# Peak surface field of a shallow negative bevel

A p-n mesa diode has its p layer on top, and a shallow bevel removes that layer gradually towards the edge. The goal is the largest lateral field at the bevelled surface, expressed through the peak field $E_m$ of the bulk junction. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. The junction is abrupt. The p side has uniform acceptor density $N_A$, the n side uniform donor density $N_D$, and all dopants are ionised. Write $r=N_A/N_D$.
2. The permittivity $\varepsilon$ is one scalar for the whole semiconductor, and $q>0$ is the elementary charge.
3. The depletion approximation holds: every point is either neutral or free of mobile carriers. The neutral p region is at one potential and the neutral n region at another. Their difference $V>0$ is the reverse bias plus the built-in potential.
4. The bevelled surface carries no charge, and the field component normal to it vanishes just inside the semiconductor.
5. The bevel is shallow, so that each vertical column can be treated by one-dimensional electrostatics. Step 6 derives the condition for this.

The coordinate $z$ points down from the junction plane $z=0$, with n material at $z>0$. The coordinate $x$ runs parallel to the junction, from the line where the bevel meets the junction plane into the mesa. The p thickness left at position $x$ is

$$t(x)=x\tan\theta .$$

For $x<0$ the p layer is gone and the exposed n surface is flat. Far inside the mesa the p layer is thicker than its depletion width, and the n layer is thick enough to hold its own depletion region everywhere.

Let $u(x,z)$ be the amount by which the potential lies below that of the neutral n region. Then $u=0$ in neutral n material, $u=V$ in neutral p material, and the field is $\mathbf E=+\nabla u$. With charge density $\rho$, Poisson's equation becomes

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}=\frac{\rho}{\varepsilon}.$$

## Step 1. The bulk junction

Far inside the mesa, let the depletion region reach $x_p$ into the p side and $x_n$ into the n side. The field vanishes at both edges, so Gauss's law requires zero net charge between them:

$$N_Ax_p=N_Dx_n,\qquad x_n=r x_p .$$

The field magnitude rises linearly from zero at the p edge to its peak at the junction, then falls linearly to zero:

$$E_m=\frac{qN_Ax_p}{\varepsilon}.$$

The voltage is the area of this triangle:

$$V=\tfrac12E_m(x_p+x_n)=\tfrac12E_mx_p(1+r).$$

Eliminating $x_p=\varepsilon E_m/(qN_A)$ gives

$$E_m=\sqrt{\frac{2qN_AV}{\varepsilon(1+r)}} .$$

## Step 2. Where the remaining p layer is too thin

**Predict:** what happens in a column where $t<x_p$?

A neutral p layer there would sit at $u=V$. By step 1, its column would then need a depleted p thickness $x_p$, which is more than the column contains. No neutral p layer can remain, so the p material is depleted right up to the surface. The boundary of this zone lies where $t=x_p$:

$$L=\frac{x_p}{\tan\theta}.$$

For $x>L$ a neutral p layer remains under the surface, and the surface stays at $u=V$. For $0<x<L$ the surface potential is free to vary. It has to be found from the charge in the column.

## Step 3. The potential in a fully depleted column

Take $0<x<L$. Under premises 4 and 5, the vertical field is zero at the surface $z=-t$. It is also zero at the lower depletion edge $z=w$. Gauss's law again requires a neutral column:

$$N_Dw=N_At,\qquad w=rt .$$

In the n part, $\rho=qN_D$. Integrating twice upward from $z=w$, where $u$ and $\partial u/\partial z$ vanish, gives

$$u_n=\frac{qN_D}{2\varepsilon}(rt-z)^2,\qquad 0<z<rt .$$

In the p part, $\rho=-qN_A$. One integration from the surface gives $\partial u/\partial z=-qN_A(z+t)/\varepsilon$. A second integration, with $u$ continuous at $z=0$, gives

$$u_p=\frac{qN_A}{2\varepsilon}\left(rt^2-2zt-z^2\right),\qquad -t<z<0 .$$

At $z=0$ the two expressions agree, because $N_Dr^2=N_Ar$.

**Predict:** how does the surface value of $u$ depend on $t$?

Setting $z=-t$ turns the bracket into $rt^2+2t^2-t^2$, so

$$U(t)=\frac{qN_A}{2\varepsilon}(1+r)\,t^2 .$$

The surface potential is quadratic in the remaining thickness. At $t=x_p$ it equals $\tfrac12E_mx_p(1+r)=V$, which joins it continuously to the neutral p surface.

## Step 4. From surface potential to lateral field

The chain rule along the surface $z=-t(x)$ reads

$$\frac{dU}{dx}=\frac{\partial u}{\partial x}-\tan\theta\,\frac{\partial u}{\partial z}.$$

The last term vanishes, since the column solution has $\partial u/\partial z=0$ at the surface. The lateral surface field is therefore the slope of $U$:

$$E_s(x)=\frac{dU}{dt}\frac{dt}{dx}=\frac{qN_At}{\varepsilon}(1+r)\tan\theta,\qquad 0<x<L .$$

It is positive, so it points from the exposed n side into the mesa.

**Predict:** where on the bevel is this field largest?

It grows in proportion to $t$, so its upper limit is approached at $t\to x_p$, the inner end of the fully depleted zone. There $qN_At/\varepsilon$ becomes $E_m$, and

$$\boxed{E_{s,\max}=E_m\tan\theta\left(1+\frac{N_A}{N_D}\right)}$$

This is the limiting value of the column solution from the side $x<L$. On the side $x>L$ the surface is an equipotential, and the lateral field of the column solution is zero.

## Step 5. Check the area

**Predict:** what must the integral of $E_s$ from $x=0$ to $x=L$ equal?

The surface potential changes by the full $V$ over this distance. The profile is a triangle of height $E_{s,\max}$ and base $L$, so

$$\int_0^LE_s\,dx=\tfrac12E_{s,\max}L=\tfrac12E_m(1+r)x_p=V .$$

The check also explains the factor $1+r$. The bulk junction drops $V$ over the full depletion width $(1+r)x_p$. The surface drops the same $V$ over $x_p/\tan\theta$, a length set by the p-side width alone. Both field profiles are triangles of area $V$, so their heights are in the inverse ratio of their bases:

$$\frac{E_{s,\max}}{E_m}=\frac{(1+r)x_p}{x_p/\tan\theta}=(1+r)\tan\theta .$$

## Step 6. What "shallow" has to mean

The column solution leaves out $\partial^2u/\partial x^2$.

**Predict:** is a small $\tan\theta$ enough to justify this, whatever the doping ratio?

Differentiate the two expressions of step 3 twice with respect to $x$, using $t=x\tan\theta$:

$$\frac{\partial^2u_p}{\partial x^2}=\frac{qN_A}{\varepsilon}\,r\tan^2\theta,\qquad
\frac{\partial^2u_n}{\partial x^2}=\frac{qN_D}{\varepsilon}\,r^2\tan^2\theta .$$

Relative to the magnitudes of the source terms, $qN_A/\varepsilon$ and $qN_D/\varepsilon$, the omitted terms are $r\tan^2\theta$ and $r^2\tan^2\theta$.

The surface condition was simplified as well. Zero normal field on a surface inclined at $\theta$ requires a vertical component of magnitude $E_s\tan\theta$, whereas the column solution sets it to zero. Relative to $E_m$, this omission is at most $(1+r)\tan^2\theta$.

Define

$$\eta=(1+r)\tan\theta=\frac{E_{s,\max}}{E_m}.$$

Since $(1+r)^2=1+2r+r^2$ exceeds $r$, $r^2$ and $1+r$, all three relative omissions are smaller than $\eta^2$. The condition is thus $\eta\ll1$: the calculated surface peak must be much less than $E_m$. A small angle does not suffice by itself, because a large $r$ can make $\eta$ large.

These estimates apply on either side of $x=L$. At $x=L$ itself the column solution has a step in its lateral field, and the boxed result is the value on the high side of that step.

## Step 7. Numerical illustration

Consider a model of a 4H-SiC mesa diode with $N_A/N_D=$ 5 and a bevel angle of 2 degrees.

**Predict:** which further data are needed for the ratio $E_{s,\max}/E_m$?

None are needed, since $\eta$ contains the doping ratio and the angle alone:

$$\eta=(1+r)\tan\theta$$

gives $\eta=$ 0.210. The largest of the three relative omissions in step 6 is $r^2\tan^2\theta=$ 0.0305.

For fields in absolute units, the model uses an assumed relative permittivity of 10, an assumed donor density of 10¹⁶ cm⁻³ and an assumed total junction voltage $V$ of 1000 V. The formulas of steps 1, 2 and 4 then give:

| Quantity | Value in the model |
|---|---|
| Bulk peak field $E_m$ | 1.74 MV/cm |
| p-side depletion width $x_p$ | 1.92 µm |
| Lateral length $L$ of the fully depleted zone | 55.0 µm |
| Peak lateral surface field $E_{s,\max}$ | 0.364 MV/cm |

The surface peak is 21.0 % of the bulk peak in this model.

The doping ratio $N_A/N_D$ is varied in the plot of $E_{s,\max}/E_m$, with the bevel angle held at 0.5, 1 and 2 degrees. Each curve is nearly flat at $\tan\theta$ while $N_A\ll N_D$, and climbs steeply once $N_A$ exceeds $N_D$. A larger angle raises the whole curve by the same factor at every doping ratio.

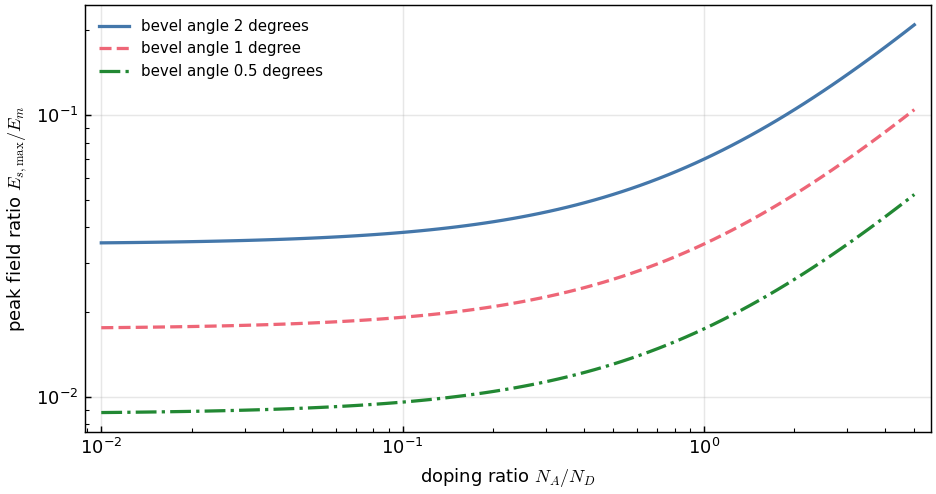

